Longitudinal stress kept by a long <110> fin etched from strained Si on insulator

Result

A (001) film carries equal biaxial stress s. It is etched into a fin that keeps its strain along its length and relaxes fully across its width. The stress along the fin becomes

σ = s(1 − ν),

where ν is the in-plane Poisson ratio for loading along the fin. For a silicon fin along [110] the retained fraction is 0.938. The sections below derive this value and the limits in which it holds.

Conventions and premises

- x runs along the fin, [110]; y runs across it, [1−10]; z is the film normal, [001].
- Tension is positive. Strains e₁, e₂, e₃ along x, y, z are measured from unstrained silicon.
- Elasticity is linear and cubic, and σ_z = 0.
- Before etching, e₁ = e₂ = ε.

Elastic part

In the fin axes, without shear, the elastic energy density is

U = (C11 + C12)(e₁ + e₂)²/4 + C11 e₃²/2 + C12(e₁ + e₂)e₃ + C44(e₁ − e₂)²/2.

Setting σ_z = ∂U/∂e₃ = 0 gives e₃ = −(C12/C11)(e₁ + e₂). The in-plane stresses are then

σ_x + σ_y = M(e₁ + e₂), with M = C11 + C12 − 2C12²/C11,
σ_x − σ_y = 2C44(e₁ − e₂).

Equivalently, σ_x = Q11 e₁ + Q12 e₂ and σ_y = Q12 e₁ + Q11 e₂, with Q11 = M/2 + C44 and Q12 = M/2 − C44.

Before etching, s = Mε. After full relaxation across the width, σ_y = 0 with e₁ = ε, so e₂ = −νε, where

ν = Q12/Q11 = (M − 2C44)/(M + 2C44).

The sum rule then gives σ_x = M(1 − ν)ε = s(1 − ν).

Dimensional analysis

Full relaxation across the width and none along the length are limits of a problem with finite sizes. To reach them, add a simple support model:

- The fin has height h, width W and length L. Its in-plane displacement is uniform through the height.
- The buried layer has thickness t and shear modulus G. It acts as a local shear spring of stiffness k = G/t per unit area, on a rigid handle wafer.
- The displacement u is measured from the strained state before etching.

The mean stress depends on s, Q11, Q12, the in-plane shear modulus Q66, k, h, W and L. These nine quantities, the mean stress included, contain two independent dimensions, pressure and length, and so form seven groups. Linearity removes s/Q11. In the force balance, h and k enter through one length,

λ = √(hQ11/k) = √(hQ11 t/G).

Hence

mean σ_x / s = F(ν, Q66/Q11, W/λ, L/λ).

The result at the top is the limit W/λ → 0, L/λ → ∞. Q66 drops out of both cases below: a very long fin has no in-plane shear away from its ends, and averaging over the width of a narrow fin with free sidewalls removes the shear force.

Width: small and large W

Take L/λ → ∞ and stay away from the ends. The force balance is hQ11 u″ = ku, with σ_y = s + Q11 u′ = 0 at y = ±W/2. With a = W/(2λ), the solution gives

σ_x(y) = s[1 − ν cosh(y/λ)/cosh a],
mean σ_x = s[1 − ν tanh(a)/a].

- Narrow, a ≪ 1: mean σ_x ≈ s[1 − ν + νa²/3] = s[1 − ν + νW²/(12λ²)].
- Wide, a ≫ 1: mean σ_x ≈ s[1 − ν/a] = s[1 − 2νλ/W].
- Crossover: the relaxed fraction tanh(a)/a has the asymptotes 1 and 1/a, which meet at a = 1, so W* = 2λ. The fraction falls to one half at W = 3.83 λ.

At the sidewalls σ_x = s(1 − ν) for every width. Width changes how far this value extends inward.

Length: small and large L

Take W/λ → 0, so σ_y = 0 throughout. The stiffness along the fin is then E = Q11(1 − ν²), and the decay length is λ_x = √(hE/k) = λ√(1 − ν²). Free ends at x = ±L/2 give, with b = L/(2λ_x),

σ_x(x) = s(1 − ν)[1 − cosh(x/λ_x)/cosh b],
mean σ_x = s(1 − ν)[1 − tanh(b)/b].

- Short, b ≪ 1: mean σ_x ≈ s(1 − ν)b²/3. The fin loses its stress.
- Long, b ≫ 1: mean σ_x ≈ s(1 − ν)(1 − 1/b), while the midpoint has σ_x ≈ s(1 − ν)(1 − 2e^(−b)).
- Crossover: the asymptotes b²/3 and 1 meet at b = √3, so L* = 2√3 λ_x.

The word "long" therefore depends on the question. The midpoint correction is exponential in L, but the correction to the mean falls as 1/L. The end loss factor tanh(b)/b drops to the width loss factor ν near L = 2λ_x/ν.

Height and buried layer

These parameters act through λ² = hQ11 t/G.

- Small h, small t or large G: λ is short, and the fin approaches the unrelaxed film. For a very long fin the loss is 2νsλ/W, which scales as √(ht/G).
- Large h, large t or small G: λ is long, and the width relaxes first. The remaining excess over s(1 − ν) is νsW²G/(12hQ11 t). Once λ_x is no longer small compared with L, the ends relax the length too.
- Crossovers in height: h = W²G/(4Q11 t) for the width and h = L²G/(12Et) for the length. The result needs h far above the first and far below the second.

Elastic anisotropy

Define r = 2C44/M. The retained fraction is

1 − ν = 2r/(1 + r).

- r ≪ 1: 2r − 2r².
- r ≫ 1: 2 − 2/r.
- Crossover: the leading terms 2r and 2 meet at r = 1, where ν = 0. Nearby, 1 − ν ≈ 1 + (r − 1)/2.

For a fin along [100] on the same film, C11 − C12 replaces 2C44, and the retained fraction becomes C11/(C11 + C12).

The biaxial strain ε sets s = Mε and cancels from every ratio above, so within linear elasticity it has no crossover.

Numbers for silicon

The compiled constants (Oses 2018, temperature not stated) are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. For a film strain of 1 %:

- M = 180 GPa and r = 0.882
- ν = 0.0625
- biaxial stress s = 1.80 GPa
- stress in the ideal long fin s(1 − ν) = 1.69 GPa
- retained fraction along [110]: 0.938; along [100]: 0.721

The expansion about r = 1 gives 0.941 for the [110] fraction. Silicon has r below 1, so ν is positive and the fin loses stress.

For the finite-size model take W = 10 nm, h = 30 nm, L = 1000 nm and t = 20 nm, with an assumed buried-layer shear modulus G = 30 GPa. The following values belong to this model:

- λ = 58.2 nm, so the width crossover is W* = 116 nm
- a = 0.0858, on the narrow side; the leading width correction adds 0.277 MPa to s(1 − ν)
- length crossover L* = 201 nm
- b = 8.60, on the long side; the end loss factor for the mean is 0.116
- stress in the narrow limit: 1.69 GPa at the midpoint and 1.49 GPa averaged over the length
- length at which the end and width loss factors are equal: 1860 nm

In this model fin, the ends reduce the mean stress by a larger factor than relaxation across the width does. The midpoint stress is the quantity to compare with s(1 − ν).

The retained stress fraction σ_x/s, at the midpoint and averaged over the length, is plotted against L for a silicon fin along [110] in the narrow limit, with h = 30 nm, t = 20 nm and G = 30 GPa held fixed. Both curves rise towards 1 − ν, but the midpoint gets there at a much shorter length, while the mean is still visibly below it at L = 1000 nm.

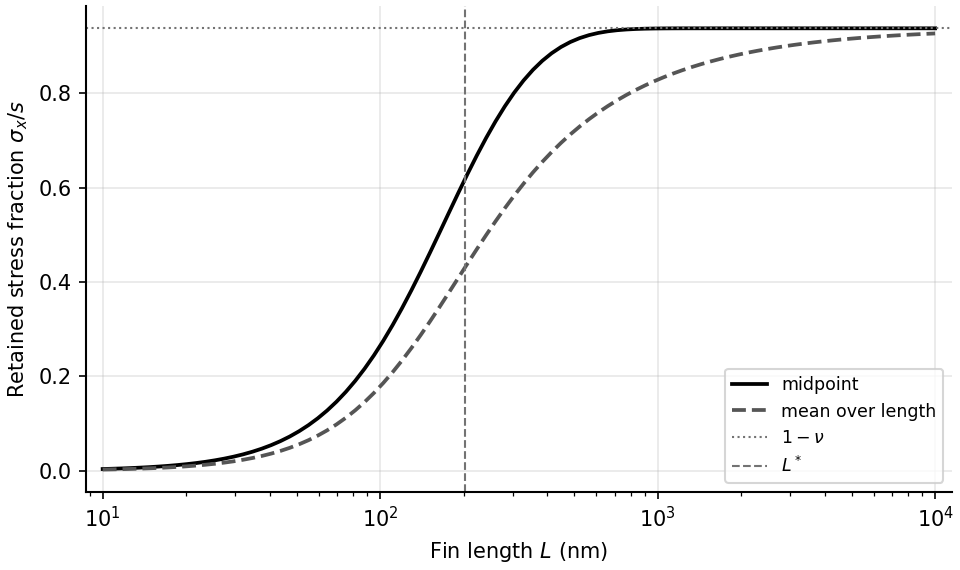

